**Wanjiru:** So one number, the in-plane conductivity of a 100 nm film divided by that of the bulk crystal, limits how the bulk heat current is shared among phonon free paths. The ratio is $r=0.4$, a rough value for silicon-on-insulator films at 300 K. My objection is to the faces. Panel (b) lets them reflect specularly, and the bound gives way. Panel (a) is drawn for diffuse faces only. The figure shows one bound failing and the other never being tested.

**Mateus:** I read it differently. Panel (a) shows a bound that specular reflection can't loosen, and the lines already drawn are enough to see it.

**Wanjiru:** With no specular curve in the panel?

**Mateus:** With none. Look at which coloured line stops the black bar in each panel.

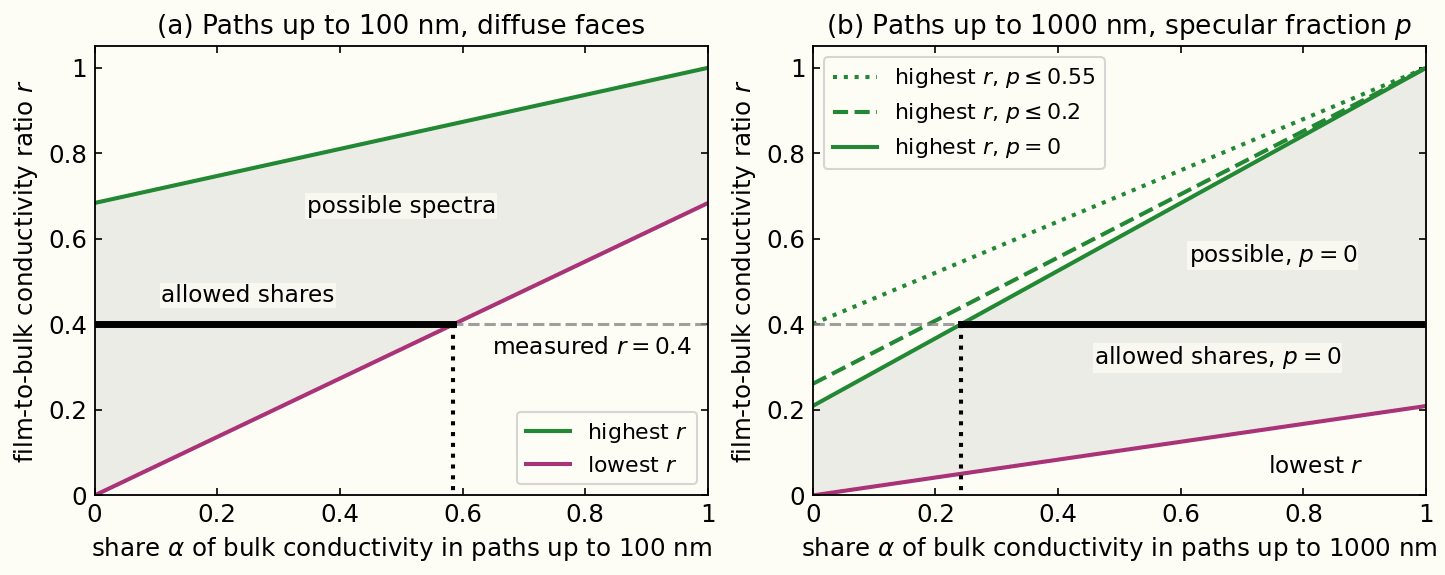

**Wanjiru:** Magenta in (a), green in (b). The bar in (a) is stopped by the lowest ratio a spectrum can give, the one in (b) by the highest.

**Mateus:** Now take the right end of the magenta line in (a). There $\alpha=1$: all the bulk heat travels in paths up to 100 nm. What is the least such a crystal could conduct as a film?

**Wanjiru:** About 0.68 of its bulk value. That would be every path sitting at exactly 100 nm, since shorter ones lose less at the faces. So the film conducts too poorly for that crystal. Some of the heat must be in longer paths, which the faces cut harder.

**Mateus:** And if some phonons reflect specularly?

**Wanjiru:** They keep their motion along the film, so the suppression factor $S$ goes up. The right end of the magenta line rises while its left end stays at the origin. The line gets steeper and meets 0.4 further left. Suppose the end rose to 0.8: the largest allowed share would be $0.4/0.8=0.5$, which is left of the dotted marker. The ceiling tightens.

**Mateus:** If you knew the specularity, yes. If you don't, diffuse faces remain possible and you keep the ceiling as drawn. Either way it never moves right. The specular fraction $p$ needn't even be the same for all phonons, because no value of it can push a mode below its diffuse suppression.

**Wanjiru:** All right, panel (a) is the worst case, and I took it for a special case. But then the floor in (b) should be explained by the same rise in $S$.

**Mateus:** It is. Go to the left edge of (b), where no heat at all travels in paths up to 1000 nm.

**Wanjiru:** With diffuse faces, the best such a crystal can do is the foot of the solid green line, about 0.21. The film does better than that, so some shorter paths must be carrying heat. That is why a floor exists: the long-path crystal is too poor a conductor once it is made into a film.

**Mateus:** And the specular faces repair it.

**Wanjiru:** The green lines all pivot about the upper right corner. Lifting the left end moves the crossing with 0.4 to the left, just as in (a). There the shift removes shares that were allowed; here it admits shares that were forbidden. On the dotted green line the crossing has reached the axis. A crystal with all its heat in paths just above 1000 nm now gives the observed ratio, so nothing forces any heat into shorter ones.

**Mateus:** So the floor doesn't fade because the data got noisier. It vanishes when a spectrum that used to be excluded becomes a full explanation of the same film.

**Wanjiru:** The left ends also rise unevenly. From $p=0$ to 0.2 I read a gain of about 0.05, or 0.25 per unit of $p$. From 0.2 to 0.55 it is about 0.14, which makes 0.4 per unit.

**Mateus:** That is repeated reflection. A phonon with a path much longer than the film is thick can cross several times before the interior scatters it. Each specular bounce gives it another crossing, and another chance of a specular bounce. The contributions form a geometric series in $p$, so the later increments of specularity buy more conductivity than the first.

**Wanjiru:** Is 0.55 a large demand on a real face?

**Mateus:** Not for low frequencies. At normal incidence, Gaussian roughness of root-mean-square height $\eta$ gives $p=e^{-4q^2\eta^2}$, with $q$ the phonon wavenumber. For $\eta=0.3$ nm, a speed of 6000 m/s and 1 THz, $q\eta\approx0.314$ and $p\approx0.67$. If such phonons carry much of the heat, I wouldn't rely on the floor.

**Wanjiru:** But I would rely on the ceiling?

**Mateus:** Against specularity, yes. Both panels assume isotropic directions of flight and relaxation-time transport. Phonons flying steeply towards the faces are suppressed more than the isotropic average, and dopants present only in the film lower $r$ by another route. Either could put the true share above the drawn ceiling.

**Wanjiru:** Then the rule is about signs. Whatever makes the film conduct better than diffuse faces allow threatens the floor; whatever makes it conduct worse threatens the ceiling. Specular reflection only ever does the first.